To find how strongly a set of crystal planes reflects X-rays, we add the waves scattered by all the atoms in the unit cell, each with its own phase. For silicon reflections from the (111) planes, only an atom's depth $z$ along the plane normal matters. The eight atoms of the cubic cell then fall into two groups of four, at depths $0$ and $3d/4$ within the repeat distance $d$. With $G=2\pi/d$, an atom at depth $z$ contributes $f\,e^{-inGz}$ to the $n$th order, where $f$ is its scattering amplitude, here taken as real and positive.

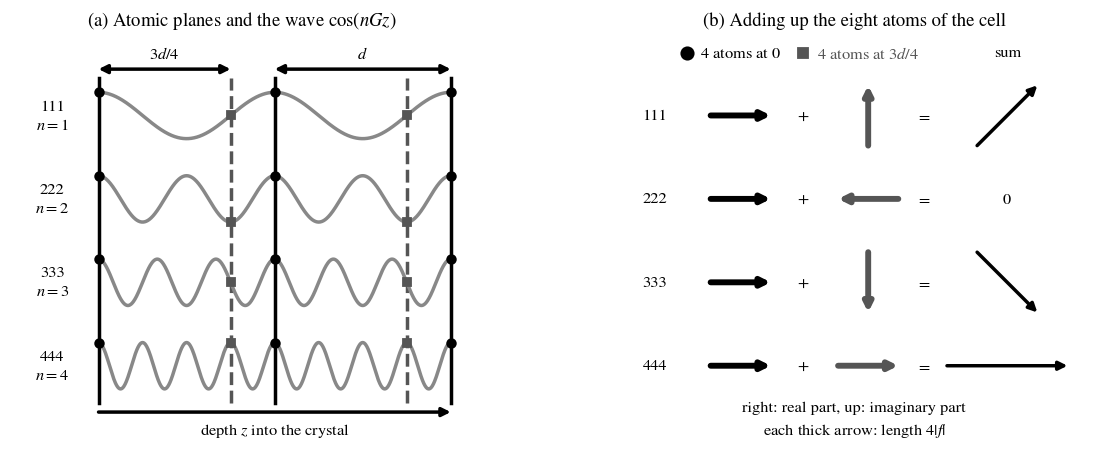

The procedure has two steps: sample a wave at the atoms, then add arrows. In panel (a), the height of the curve at a marker, measured from the curve's midline, gives the real part of the phase factor. The slope gives the imaginary part, because

$$\frac{1}{nG}\frac{d}{dz}\cos(nGz)=-\sin(nGz)=\operatorname{Im}e^{-inGz}.$$

Both readings are needed. Compare the squares in the 111 and 333 rows: each lies on the midline, so neither has a real part. Whether the curve is climbing or falling there decides which way the grey arrow points in panel (b).

Adding the two groups gives the structure factor

$$F_n=4f\left(1+e^{-2\pi i n u}\right),\qquad |F_n|=8f\,|\cos(\pi n u)|,$$

where $u$ is the offset of the dashed planes as a fraction of $d$, here $3/4$. The calculation has four settings, and each acts on the arrows in its own way.

**The order $n$** sets how far the grey arrow turns. Each step in $n$ adds the same rotation, so the four rows run through every relative orientation that this offset allows, and 555 would repeat the pattern of 111.

**The amplitude $f$** sets the length of the thick arrows. It decreases with increasing order, so the common arrow length in the drawing stands for a different $4f$ in each row. The cancellation in 222 survives any change of $f$ that both groups share. If the groups held different elements, as in zinc blende, a remainder $4|f_1-f_2|$ would be left. The exact zero also assumes spherical atoms; in real silicon, the bonding charge helps to produce a weak 222 reflection.

**The origin** turns both arrows of a row together. Put $z=0$ on a dashed plane instead, and the 111 sum takes the direction now drawn for 333. Its length, and therefore $|F_n|^2$, stays the same.

**The offset $u$** changes the angle between the arrows, and so carries the structural information. Suppose that all the dashed planes moved deeper by $0.01d$, about $0.03$ Å, while the solid planes stayed fixed. Every grey arrow would turn clockwise, by $3.6^\circ$ times $n$. Follow this rotation in panel (b): in one of the two rows with a diagonal sum the arrows close up, and in the other they open out. At fixed $f$, the formula gives

$$|F_1|:\ 5.66f\rightarrow5.83f,\qquad |F_3|:\ 5.66f\rightarrow5.10f,$$

with the value of $f$ belonging to each order. The same displacement strengthens one reflection and weakens the other.

The grey arrow in the 444 row turns furthest of the four, by $14.4^\circ$, yet the sum shortens by only 0.8%. Two parallel arrows already have the greatest possible sum, so a small rotation changes its length only in second order. In the 222 row, a turn of just $7.2^\circ$ spoils the cancellation and leaves $|F_2|\approx0.50f$, an amplitude that grows in proportion to the displacement. But the intensity reflected by a thin crystal is proportional to $|F_n|^2$, which for 222 grows only as the square of the displacement and reaches just $0.25f^2$. For 333 it falls from $32f^2$ to $26f^2$. Sensitivity to an atomic shift therefore depends on where the arrows start as well as on how far they turn: for a given small turn, the intensity responds most when the arrows start at right angles. Only those rows, 111 and 333, also tell which way the planes have moved, since 222 and 444 change equally for a shift in either direction.